Dear colleague,

The series resistance seen by a cell in a vertical NOR array depends on which ends of its two pillars are contacted. For $N$ layers and pillars of resistance $r$ per layer, I will show you that a single conducting cell sees $Nr$ at every layer when the contacts are at opposite ends, and $2zr$ when they are at the same end, where $z$ is the distance of the cell from that end in layer pitches. I will then derive how the layer independence of the first result can be kept with both contacts above the stack, and what each connection does to your read current.

## Premises and conventions

1. **Geometry.** The stack has $N\ge2$ layers of equal pitch. I measure the depth $z$ downward in units of that pitch, with the top face at $z=0$ and the bottom face at $z=N$. A drain pillar and a source pillar run through the full height. Each layer holds one cell, which bridges the two pillars. Cell $k$, with $k=1,\dots,N$, joins each pillar at one point in the middle of its layer, at $z_k=k-\tfrac12$.

2. **Pillars.** Each pillar is a one-dimensional ohmic conductor with a uniform, positive resistance per pitch, $r_d$ for the drain and $r_s$ for the source. I call the pillars matched when $r_d=r_s=r$.

3. **Currents.** The state is steady, the gates draw no current, and all current that passes between the pillars passes through the cells. The current $I_j$ of cell $j$ counts as positive from drain to source. The terminal current is $I=\sum_j I_j$.

4. **Terminals.** The drain terminal, at potential $V>0$, joins the top of the drain pillar. The source terminal, at potential zero, joins the top of the source pillar in the *same-end* connection and its bottom in the *opposite-end* connection. The contacts have no resistance, and the remaining end of each pillar is open.

5. **Selection.** One cell conducts, and the other $N-1$ carry no current. I will first solve the network without this premise and then impose it.

## The potentials along the pillars

Imagine a cut through the drain pillar at a depth $z$ between two attachment points. The part below the cut has an open lower end, so whatever current enters it leaves through the cells below the cut. By Kirchhoff's current law, the downward current at the cut is

$$J(z)=\sum_j I_j\,\theta(z_j-z),$$

where $\theta$ is one for a positive argument and zero for a negative one. Ohm's law for the drain potential $\phi_d$ reads $d\phi_d/dz=-r_dJ$, with $\phi_d(0)=V$. In integrating from the top face to the depth $z$, the term of cell $j$ contributes until we reach either $z$ or $z_j$, whichever comes first:

$$\int_0^z\theta(z_j-z')\,dz'=\min(z,z_j).$$

The drain potential in either connection is therefore

$$\phi_d(z)=V-r_d\sum_j\min(z,z_j)\,I_j. \tag{1}$$

Now make the same cut through the source pillar. In the same-end connection, the part below the cut collects the currents of the cells below it and has to pass them upward. The current $J(z)$ thus flows toward the top, and $d\phi_s/dz=+r_sJ$ with $\phi_s(0)=0$. The same integral gives

$$\phi_s^{\rm same}(z)=r_s\sum_j\min(z,z_j)\,I_j. \tag{2}$$

In the opposite-end connection the open end of the source pillar is at the top. The part above the cut collects the currents of the cells above it and passes them downward, so that

$$\frac{d\phi_s}{dz}=-r_s\sum_j I_j\,\theta(z-z_j),\qquad \phi_s(N)=0.$$

We integrate from $z$ to the bottom face. The term of cell $j$ contributes from the deeper of the two points $z$ and $z_j$ down to $N$, which gives

$$\phi_s^{\rm opp}(z)=r_s\sum_j\bigl[N-\max(z,z_j)\bigr]I_j. \tag{3}$$

The voltage across cell $k$ is $u_k=\phi_d(z_k)-\phi_s(z_k)$. Subtracting (2) or (3) from (1), we find in both cases

$$u_k=V-\sum_jM_{kj}I_j, \tag{4}$$

with the coefficients

$$\begin{aligned}M_{kj}^{\rm same}&=(r_d+r_s)\min(z_k,z_j),\\ M_{kj}^{\rm opp}&=r_d\min(z_k,z_j)+r_s\bigl[N-\max(z_k,z_j)\bigr].\end{aligned} \tag{5}$$

You can read $M_{kj}$ as the resistance of those lengths of pillar that the current paths of cells $k$ and $j$ have in common. No relation between the current and the voltage of a cell has entered, so (4) and (5) hold for nonlinear cells as well as for linear ones.

## One conducting cell

Now impose premise 5, with cell $k$ as the conducting one. The sum in (4) reduces to a single term, the terminal current is $I=I_k$, and

$$u_k=V-R_kI_k,\qquad R_k=M_{kk}.$$

I call $R_k$ the series resistance of the cell: it is the voltage lost outside the cell divided by the current. It is the sum of a drain part $R_{D,k}=r_dz_k$ and a source part $R_{S,k}$. The source part is $r_sz_k$ in the same-end connection and $r_s(N-z_k)$ in the opposite-end connection. Adding the parts gives

$$R_k^{\rm same}=(r_d+r_s)z_k,\qquad R_k^{\rm opp}=Nr_s+(r_d-r_s)z_k. \tag{6}$$

For matched pillars the term in $z_k$ drops out of the second expression, and we have the result:

$$\boxed{R_k^{\rm opp}=Nr,\qquad R_k^{\rm same}=2z_kr=(2k-1)\,r.} \tag{7}$$

With opposite-end contacts, the current runs through $z_k$ pitches of the drain pillar and $N-z_k$ pitches of the source pillar, a total of $N$ wherever it crosses. With same-end contacts, it runs down $z_k$ pitches and back up the same distance.

The function $2zr$ rises from zero at the top face to $2Nr$ at the bottom face. The outermost cells lie half a pitch inside these faces, so the values that the cells take run from $r$ to $(2N-1)r$ in steps of $2r$. The full range across the layers is $2(N-1)r$.

The first $N$ odd numbers add up to $N^2$, so the average over the layers is

$$\frac1N\sum_{k=1}^NR_k^{\rm same}=\frac rN\sum_{k=1}^N(2k-1)=Nr.$$

The two connections therefore have the same mean series resistance. Moving the source contact to the bottom changes $R_k$ by $(N-2z_k)r$, which raises it for the cells in the upper half of the stack and lowers it for those in the lower half.

## What the cancellation requires

To see which property of the pillars matters, let me drop their uniformity for a moment. Let $a_k$ and $b_k$ be the resistances of the drain and source pillars between cells $k$ and $k+1$. Selecting cell $k+1$ in place of cell $k$ adds the segment $a_k$ to the current path. It also adds $b_k$ in the same-end connection, whereas it removes $b_k$ in the opposite-end connection. Hence

$$R_{k+1}^{\rm same}-R_k^{\rm same}=a_k+b_k,\qquad R_{k+1}^{\rm opp}-R_k^{\rm opp}=a_k-b_k.$$

The first difference is positive for any resistive pillars, so no choice of their profiles makes the same-end resistance independent of the layer. The second shows that $a_k=b_k$ for each $k$ is necessary and sufficient for layer independence with opposite-end contacts. Two identical pillars meet this condition even if their resistance per pitch varies with depth. Two uniform but unequal pillars do not, and (6) leaves them a range of $(N-1)|r_d-r_s|$. From here on I take the pillars to be uniform and matched.

## Both contacts above the stack

If both of your contacts sit above the stack and each joins the top of its pillar, you have the same-end connection. To obtain the opposite-end connection from above, I add a return conductor of resistance $R_v$. It joins the bottom of the source pillar to the source terminal above the stack and is insulated from the cells and the pillars along the way. The top of the source pillar stays open.

The return conductor carries the whole terminal current, so the boundary condition behind (3) becomes $\phi_s(N)=R_v\sum_jI_j$. This adds $R_v$ to every coefficient $M_{kj}^{\rm opp}$. Since the larger of two depths minus the smaller is their distance, (5) becomes

$$M_{kj}^{\rm opp}=r\bigl(N-|z_k-z_j|\bigr)+R_v. \tag{8}$$

For a single conducting cell, the series resistance is then

$$R_*=Nr+R_v, \tag{9}$$

which is again the same at every layer. Setting $R_v=0$ recovers a contact directly beneath the stack, so I will keep $R_v$ in all the opposite-end formulas below.

Comparing (9) with the deepest same-end value, $(2N-1)r$, you find that the return conductor lowers the largest series resistance in the stack when

$$R_v<(N-1)\,r. \tag{10}$$

A third pillar of the same kind as the other two has $R_v=Nr$ and violates (10). It gives $R_*=2Nr$, which is independent of the layer but exceeds the deepest same-end value by $r$.

## The read current of an ohmic cell

Suppose that the selected cell is ohmic, with a resistance $R_c$ that is the same in every layer. Inserting $u_k=R_cI_k$ into $u_k=V-R_kI_k$ gives

$$I_k^{\rm same}=\frac{V}{R_c+(2k-1)r},\qquad I_k^{\rm opp}=I_0\equiv\frac{V}{R_c+R_*}. \tag{11}$$

If you select the cells one at a time and plot $V/I_k$ against $k$, the same-end connection thus gives a straight line of slope $2r$, and the opposite-end connection gives a horizontal line.

I define the spread $\varepsilon$ as the largest of these read currents divided by the smallest, minus one. It vanishes for opposite-end contacts. For same-end contacts the top cell carries the largest current and the bottom cell the smallest, so

$$\varepsilon_{\rm same}=\frac{R_c+(2N-1)r}{R_c+r}-1=\frac{2(N-1)r}{R_c+r}. \tag{12}$$

Now let a cell store one of two resistances, $R_a<R_b$, and let a single reference current serve all layers. Such a reference can separate the states when the smallest current of state $a$ exceeds the largest current of state $b$. For same-end contacts this means $R_a+(2N-1)r<R_b+r$, or

$$R_b-R_a>2(N-1)\,r. \tag{13}$$

The required separation grows linearly with the number of layers. For opposite-end contacts the same $R_*$ stands on both sides of the inequality and cancels, leaving the condition $R_b>R_a$ for any $N$.

## When other cells conduct

Premise 5 is needed because the off-diagonal coefficients in (8) depend on position. Let two ohmic cells $j$ and $k$, each of resistance $R_c$, conduct together in the opposite-end connection. Their two equations (4) are symmetric under exchange of the cells, so each carries $I/2$. Either equation then reads $V=(R_c+M_{kk}+M_{kj})I/2$, and

$$I=\frac{2V}{R_c+2R_*-r\,|z_k-z_j|}. \tag{14}$$

The terminal current now depends on the distance between the two layers.

For leakage through the unselected cells we can derive a bound that covers both connections. Let the selected cell be ohmic, and give each of the others a constant conductance $g_j$ between zero and $g$. I use Dirichlet's principle for a network of positive ohmic conductances. With the terminal potentials fixed, the actual node potentials minimise the sum $P$, over all branches, of conductance times squared voltage, and the minimum equals $VI$. Here

$$P=P_0+\sum_{j\ne k}g_ju_j^2,$$

where $P_0$ is the sum for the network without leakage. The minimum of $P_0$ is $VI_k$, with $I_k$ given by (11). The added terms are not negative, so $VI\ge VI_k$.

For an upper bound, insert the potentials of the network without leakage as trial values. They fall from $V$ to zero along the current path, and each length of pillar that carries no current sits at the potential of the point where it joins that path. All of them thus lie between zero and $V$, so $|u_j|\le V$ and $VI\le VI_k+(N-1)gV^2$. Dividing by $V$ gives

$$0\le I-I_k\le(N-1)\,gV. \tag{15}$$

Leakage therefore raises the read current above (11) by a fraction of at most $(N-1)g(R_c+R_k)$.

## The read current of a transistor

Equation (9) fixes the sum of the drain and source resistances, but their shares still change with the layer. To find what this does to a gated cell, I restore premise 5 and take a model transistor with the long-channel law

$$I=K\int_{\phi_s}^{\phi_d}(U-\phi)\,d\phi=K(\phi_d-\phi_s)\left(U-\frac{\phi_d+\phi_s}{2}\right). \tag{16}$$

Here $\phi_d$ and $\phi_s$ are taken at the selected cell, and $U$ is the gate potential, referred to the source terminal, minus the threshold voltage. I take the gain factor $K>0$ and the threshold to be constants, the same in every layer. I also require $U>V$, so that the local overdrive $U-\phi$ is positive along the whole channel.

The cell's ends are at $\phi_d=V-R_{D,k}I$ and $\phi_s=R_{S,k}I$, where $R_{S,k}$ includes the return conductor if there is one. Their difference is $V-R_kI$, and their mean is $V/2+(R_{S,k}-R_{D,k})I/2$. With the abbreviations

$$W=U-\frac V2,\qquad R_c=\frac1{KW},\qquad \delta_k=\frac{R_{S,k}-R_{D,k}}{2W},$$

equation (16), divided by $KW$, becomes

$$R_cI=(V-R_kI)(1-\delta_kI). \tag{17}$$

In the same-end connection the two parts of the series resistance are equal, so $\delta_k=0$. Equations (11) and (12) then hold for this transistor as they stand, with $R_c=1/(KW)$. In the opposite-end connection we have $R_k=R_*$ and

$$\delta_k=\frac{(N-2z_k)r+R_v}{2W}. \tag{18}$$

Multiplying out (17) gives the quadratic equation

$$F(I)\equiv R_*\delta_kI^2-B_kI+V=0,\qquad B_k=R_c+R_*+V\delta_k.$$

We need the root with positive current and positive cell voltage, which means $0<I<V/R_*$. Since $F(0)=V$ is positive and $F(V/R_*)=-R_cV/R_*$ is negative, one root lies in that interval, and $F$ decreases through it. That root is

$$I_k^{\rm opp}=\frac{2V}{B_k+\sqrt{B_k^2-4R_*\delta_kV}}. \tag{19}$$

At the root, $\partial F/\partial I=-\sqrt{B_k^2-4R_*\delta_kV}$ and $\partial F/\partial\delta_k=-I(V-R_*I)$. Implicit differentiation gives

$$\frac{dI}{d\delta_k}=-\frac{I\,(V-R_*I)}{\sqrt{B_k^2-4R_*\delta_kV}}<0.$$

By (18), $\delta_k$ falls with depth, so the current now rises with depth, the reverse of the same-end order. At $\delta_k=0$ the current is $I_0$, the cell voltage is $R_cI_0$, and the square root is $R_c+R_*$. To first order in $\delta_kI_0$, therefore,

$$I_k^{\rm opp}\simeq I_0\left(1-\frac{R_c}{R_c+R_*}\,\delta_kI_0\right).$$

With $\delta_1-\delta_N=(N-1)r/W$, the spread to this order is

$$\varepsilon_{\rm opp}\simeq\frac{(N-1)\,r\,R_c}{(R_c+R_*)^2}\,\frac VW. \tag{20}$$

The ratio of (20) to (12) is $V/(2W)$ times $R_c(R_c+r)/(R_c+R_*)^2$, and the second factor is below one because $R_*>r$. As you lower the read voltage toward zero at fixed $U$, the opposite-end spread vanishes in proportion to $V$. The same-end spread instead tends to the finite value (12) with $R_c=1/(KU)$.

## Both contacts above a 16-layer stack

Take $N$ = 16 and a read voltage $V$ = 0.2 V. The remaining numbers are assumed parameters of a model array: $r$ = 200 Ω per layer, a return conductor with $R_v$ = 100 Ω, a gain factor $K$ = 50 µA/V², an overdrive $U$ = 1.1 V, and a leakage conductance of at most $g$ = 1 nS per unselected cell. They satisfy $U>V$ and give $W$ = 1 V and $R_c$ = 20000 Ω.

With each contact joined to the top of its pillar, (7) gives series resistances from 200 Ω to 6200 Ω, with a mean of $Nr$ = 3200 Ω. By (13), two ohmic states would have to differ by more than 6000 Ω to share one reference current. With the source contact led to the bottom through the return conductor, (9) gives 3300 Ω at every layer. The assumed $R_v$ lies below the limit (10) of 3000 Ω, so the largest series resistance is reduced.

The table gives the transistor currents without leakage, from (11) for the same-end connection and from (19) for the opposite-end connection through the return conductor.

| Layer $k$ | $R_k^{\rm same}$ (Ω) | $I_k^{\rm same}$ (µA) | $R_*$ (Ω) | $I_k^{\rm opp}$ (µA) |
|---|---|---|---|---|
| 1 | 200 | 9.90 | 3300 | 8.49 |
| 8 | 3000 | 8.70 | 3300 | 8.57 |
| 16 | 6200 | 7.63 | 3300 | 8.68 |

An ohmic cell of resistance $R_c$ would carry $I_0$ = 8.58 µA at every layer of the opposite-end connection. For such a cell, (15) limits the added leakage current in either connection to 3 nA, which is 0.039 % of the smallest read current.

Equations (11) and (19) give the read current without leakage at every layer, and I plot both with $k$ treated as continuous, for $N$ = 16, $V$ = 0.2 V, $r$ = 200 Ω, $R_v$ = 100 Ω, $W$ = 1 V and $R_c$ = 20000 Ω. You see the same-end current fall from 9.90 µA at the top to 7.63 µA at the bottom. With opposite-end contacts the transistor current stays close to the ohmic value $I_0$ and rises only from 8.49 µA to 8.68 µA, as the fixed series resistance shifts from the source side to the drain side.

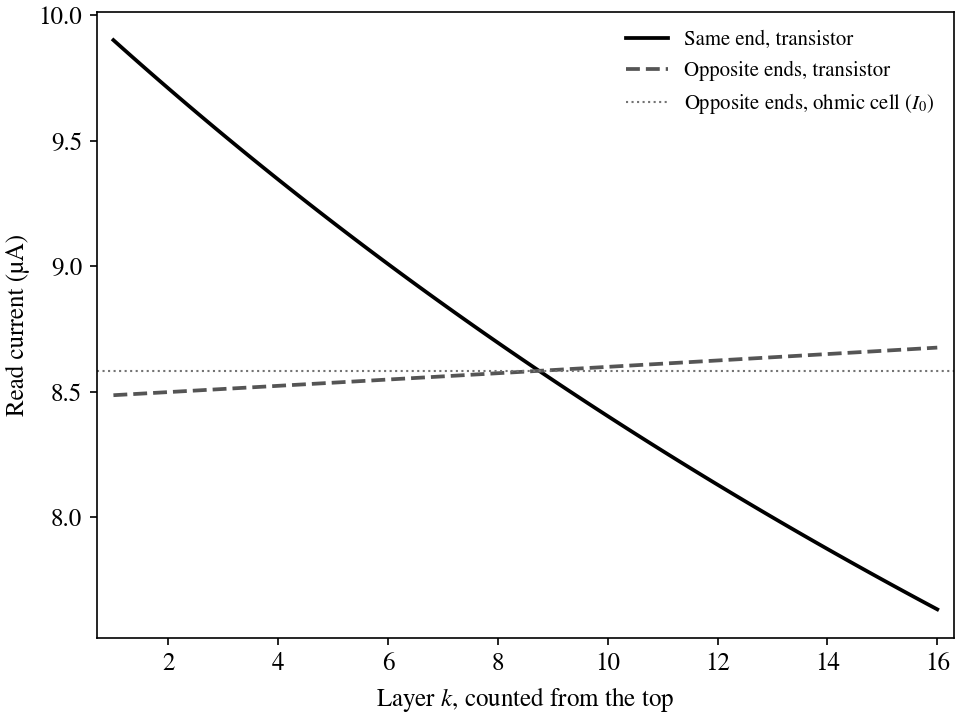

For the model transistor, the same-end spread is 29.7 %. The opposite-end spread is 2.23 % from (19), against 2.21 % from the first-order formula (20). In this model, with both contacts still above the stack, the return conductor gives you one series resistance for all 16 layers and reduces the spread of the read current more than tenfold.